CATALYST BED DEPTH UNDER PORE-DIFFUSION CONTROL: SF6 HYDROLYSIS

1. Statement

A bed of porous spheres of radius a removes SF6 by a reaction of first order in SF6. The bed depth that leaves the fraction p of the inlet SF6 is

L = u ln(1/p) / [(1 − ε) η k],

with the effectiveness factor

η = 3 (φ coth φ − 1) / φ², φ = a √(k/D_e).

The length in φ is the full pellet radius a. The modulus built on the ratio of pellet volume to outer surface is a different number,

Λ = (V/S) √(k/D_e) = (a/3) √(k/D_e) = φ/3,

and it belongs to a different form of the same function:

η = (1/Λ) [coth(3Λ) − 1/(3Λ)].

For large φ these give

η → 3/φ = 1/Λ,
L → L∞ = u a ln(1/p) / [3 (1 − ε) √(k D_e)].

The depth then grows in proportion to the pellet radius. If k has activation energy E and D_e varies as T^m, the apparent activation energy of the product ηk tends to E/2 + mRT/2. It tends to E/2 when D_e does not depend on temperature.

2. Conventions and premises

u is the superficial gas velocity, that is, volume flow at bed temperature and pressure divided by the empty cross-section.
ε is the void fraction between the pellets.
k is the rate constant per volume of pellet, with solid and pores counted together. Its unit is 1/s.
D_e is the effective diffusivity in the pellet, referred to the total cross-section of the pellet and to the gas concentration in the pores.
p is the outlet concentration divided by the inlet concentration.
η is the actual uptake of a pellet divided by the uptake it would have if the surface concentration c_s prevailed throughout.

The reaction is SF6 + 3 H2O → SO3 + 6 HF. Water is in excess, so that the rate is kc with c the SF6 concentration. SF6 is dilute, so that u is taken as constant along the bed. Pellets and bed are isothermal and in steady state, the gas moves in plug flow, and k and D_e are the same everywhere. There is no film resistance: c_s equals the concentration in the gas that passes the pellet.

3. The setting

The bed holds spheres of a zirconia-supported catalyst, treated as a model system. The conditions are:

temperature T = 950 K
pellet radius a = 2 mm
superficial velocity u = 0.5 m/s
void fraction ε = 0.4
target p = 0.01

The rate constant k = 200 1/s and the effective diffusivity D_e = 0.05 cm²/s are assumed, both at T. The depths below are therefore those of the model.

The two moduli are φ = 12.6 and Λ = 4.22. The correct effectiveness factor is η = 0.218, and the correct depth is L = 8.78 cm.

4. A wrong attempt

WRONG: the derivation in this section contains an error, and its depth is false.

(a) The characteristic length of a pellet is its volume divided by its outer surface. For a sphere this is (4πa³/3)/(4πa²) = a/3.

(b) The Thiele modulus is therefore Λ = (a/3) √(k/D_e) = 4.22.

(c) The effectiveness factor of a sphere is 3 (modulus × coth(modulus) − 1)/modulus². With the modulus from (b),

η_w = 3 (Λ coth Λ − 1)/Λ² = 0.543.

(d) The bed depth follows as

L_w = u ln(1/p) / [(1 − ε) η_w k] = 3.53 cm.

Wrong answer: a bed of 3.53 cm is claimed to reach p = 0.01.

5. The symptom

The value η_w lies between 0 and 1, so that the range of η raises no alarm. The scaling at large φ raises none either: η_w tends to 3/Λ = 9/φ, which still makes the depth proportional to a. A limit on the flux into the pellet does expose the error, and it can be had without solving the diffusion equation.

Inside the sphere the steady balance of diffusion and reaction is

D_e (c″ + 2c′/r) = k c,

where a prime means d/dr. Multiply by c′ and integrate from r = 0, where c′ = 0, to r = a:

½ D_e c′(a)² + 2 D_e ∫ (c′²/r) dr = ½ k [c_s² − c(0)²].

The integral is positive and c(0)² is not negative. Dropping both leaves

D_e c′(a)² < k c_s², hence D_e c′(a) < c_s √(k D_e).

The total uptake of the pellet is S D_e c′(a), and by the definition of η it is also η k V c_s. Therefore

η < (S/V) √(D_e/k) = 1/Λ, or Λη < 1.

In the setting this bound is 1/Λ = 0.237. The wrong attempt has η_w = 0.543, so that Λη_w = 2.29. It asks more SF6 to enter the pellet than diffusion with reaction can draw in. The correct value gives Λη = 0.921 and respects the bound.

The wrong formula has Λη_w = 3 (coth Λ − 1/Λ). The bracket increases with Λ, because its derivative is 1/Λ² − 1/sinh²Λ and sinh Λ > Λ. The bound is therefore broken whenever Λ exceeds 1.07, the root of coth Λ − 1/Λ = 1/3. In terms of the radius-based modulus, this is φ above 3.22.

6. The faulty line

The faulty line is (c). Lines (a) and (b) define a legitimate modulus, and line (d) is the correct bed equation supplied with a wrong η. The function 3 (φ coth φ − 1)/φ² takes the radius-based modulus as its argument. Line (c) gives it Λ, which is one third of that argument. This amounts to computing η for a pellet of radius a/3 while the bed holds pellets of radius a.

There are two consistent repairs:

• keep the function and insert φ = 3Λ; or
• keep Λ and use η = (1/Λ) [coth(3Λ) − 1/(3Λ)].

Both give η = 0.218 in the setting.

7. The mended derivation

7a. Concentration in the pellet

A steady balance on a spherical shell gives

(D_e/r²) d/dr (r² dc/dr) = k c,

with c = c_s at r = a and c finite at r = 0. Put w = r c. Then

d²w/dr² = (k/D_e) w.

Finite c at the centre requires w = 0 there, which leaves w proportional to sinh(r √(k/D_e)). The surface condition fixes the factor:

c/c_s = (a/r) sinh(φr/a) / sinh φ, φ = a √(k/D_e).

The radius enters φ because the argument of sinh is evaluated at r = a, the distance from the centre to the surface. This step settles which modulus the formula needs.

7b. Effectiveness factor

The gradient at the surface is

dc/dr at r = a: (c_s/a) (φ coth φ − 1).

In steady state, what diffuses in is what reacts. Dividing the inflow by the uptake at uniform concentration c_s gives

η = 4πa² D_e (c_s/a) (φ coth φ − 1) / [(4πa³/3) k c_s]
= 3 D_e (φ coth φ − 1) / (k a²)
= 3 (φ coth φ − 1) / φ².

The last step uses k a²/D_e = φ². Replacing φ by 3Λ turns this into

η = 3 [3Λ coth(3Λ) − 1] / (9Λ²) = (1/Λ) [coth(3Λ) − 1/(3Λ)],

the second form in section 1.

7c. Bed depth

A slice of bed of thickness dz and unit cross-section contains the pellet volume (1 − ε) dz. Each unit of pellet volume consumes SF6 at the rate ηkc, where c is now the concentration in the passing gas. The balance is

u dc/dz = −(1 − ε) η k c.

Here η is the same at every z, since φ does not contain the concentration. Separation of variables and integration from the inlet to z = L give

ln(1/p) = (1 − ε) η k L / u,

and solving for L gives the stated depth. For the setting,

L = 8.78 cm.

7d. Dependence on pellet radius

Writing η = (3/φ)(coth φ − 1/φ) turns the depth into

L = L∞ / (coth φ − 1/φ), L∞ = u a ln(1/p) / [3 (1 − ε) √(k D_e)].

As φ grows, coth φ tends to 1 and 1/φ tends to 0. Hence L tends to L∞, which is proportional to a. At finite φ the bracket is smaller than 1, so that L is larger than L∞. In the setting L∞ = 8.09 cm, against L = 8.78 cm.

The bracket increases with φ, as shown in section 5. Doubling the radius at fixed k and D_e therefore multiplies L by less than 2. Here the factor is 1.92.

Section 7d, the dependence on pellet radius, is plotted as L and L∞ against a, with u = 0.5 m/s, ε = 0.4, p = 0.01, k = 200 1/s and D_e = 0.05 cm²/s held fixed. For small pellets L levels off at the depth for η = 1, and for large pellets it approaches L∞ from above. The two limiting lines cross at a = 0.474 mm, where φ = 3, and L lies above both there.

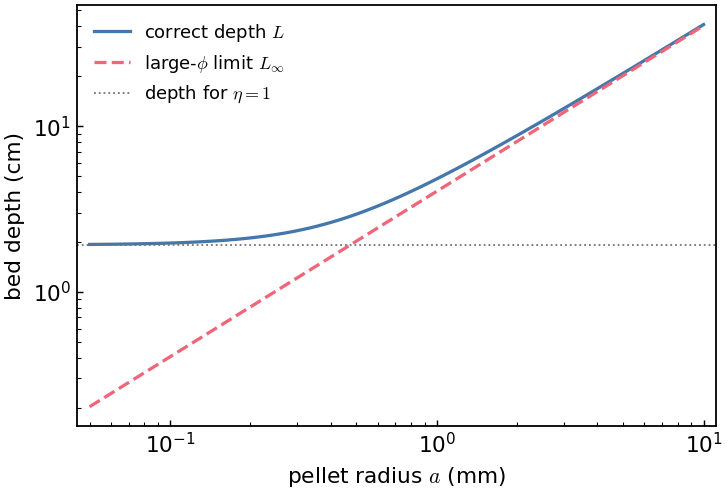

7e. Apparent activation energy

Define E_app = −R d ln(ηk)/d(1/T) at fixed a, and let s = d ln η/d ln φ. Differentiating the logarithm of η gives

s = φ (coth φ − φ/sinh²φ) / (φ coth φ − 1) − 2.

With k proportional to exp(−E/RT) and D_e proportional to T^m,

−R d ln k/d(1/T) = E,
−R d ln D_e/d(1/T) = mRT.

Since φ varies as √(k/D_e), its logarithm contributes half the difference of these two. Therefore

E_app = E + (s/2)(E − mRT).

For large φ, s tends to −1 and E_app tends to E/2 + mRT/2.

Take assumed values E = 120 kJ/mol and m = 1.5. The setting has s = −0.914 and E_app = 70.6 kJ/mol. For comparison, E/2 is 60 kJ/mol, and the large-φ limit E/2 + mRT/2 is 65.9 kJ/mol.

8. Size of the error

8a. General limits

Write η(φ) for the correct function. The slip replaces η(φ) by η(φ/3), so that

L_w/L = η(φ)/η(φ/3).

This ratio lies between 1/3 and 1 for every φ > 0. Two monotonic properties prove it.

First, η decreases with φ. It is the volume average of c/c_s, and at r = xa with 0 < x < 1,

d ln(c/c_s)/dφ = [φx coth(φx) − φ coth φ]/φ.

The function y coth y increases for y > 0, since its derivative is (½ sinh 2y − y)/sinh²y. The right side is therefore negative, and c/c_s falls at every interior point. Hence η(φ/3) > η(φ), and the wrong bed is too shallow.

Second, φη(φ) = 3 (coth φ − 1/φ) increases with φ. Hence (φ/3) η(φ/3) < φ η(φ), or η(φ/3) < 3 η(φ). The wrong bed is therefore deeper than one third of the correct bed.

For small φ, the expansion φ coth φ = 1 + φ²/3 − φ⁴/45 + … gives η = 1 − φ²/15 + …, and

η(φ/3)/η(φ) = 1 + 8φ²/135 + ….

The error thus vanishes as φ tends to 0. For large φ the ratio tends to (9/φ)/(3/φ) = 3.

8b. The SF6 bed

The wrong attempt overstates η by the factor 2.49. It prescribes 3.53 cm where 8.78 cm are needed, a shortfall of 5.25 cm, or 59.8 % of the correct depth.

If the bed is built to the wrong depth, the correct bed equation gives the SF6 fraction that passes:

p_w = exp[−(1 − ε) η k L_w/u] = p^(L_w/L) = 0.157.

The target was 0.01. The outlet carries 15.7 times the intended SF6 concentration. The error in depth sits in an exponent, so that the factor in emission differs from the factor in depth.

The same calculation for other pellet radii, with all other data unchanged, gives:

a (mm) | φ | correct L (cm) | wrong L_w (cm) | p_w at depth L_w
0.500 | 3.16 | 2.94 | 2.06 | 0.0400
1 | 6.32 | 4.80 | 2.43 | 0.0977
2 | 12.6 | 8.78 | 3.53 | 0.157
4 | 25.3 | 16.8 | 6.12 | 0.188

As φ grows without limit, L_w/L tends to 1/3 and p_w tends to the cube root of p, which is 0.215 for the present target.

The slip also shifts the computed temperature dependence. With s evaluated at Λ instead of φ, the apparent activation energy comes out as 82.5 kJ/mol instead of 70.6 kJ/mol.

8c. The opposite mixture

The definitions can also be crossed the other way, by putting φ into the form written for Λ:

η_o = (1/φ) [coth(3φ) − 1/(3φ)] = η(3φ).

The two monotonic properties now give η(φ)/3 < η_o < η(φ). The computed bed is too deep, by a factor between 1 and 3. In the setting it would be 24.9 cm, or 2.84 times the correct depth. This value passes the flux bound of section 5, because an η that is too small cannot exceed an upper limit.

A check that detects both mixtures is the large-modulus limit of the formula in use. The product of η and its modulus must tend to 3 if the modulus is built on the radius a, and to 1 if it is built on V/S = a/3.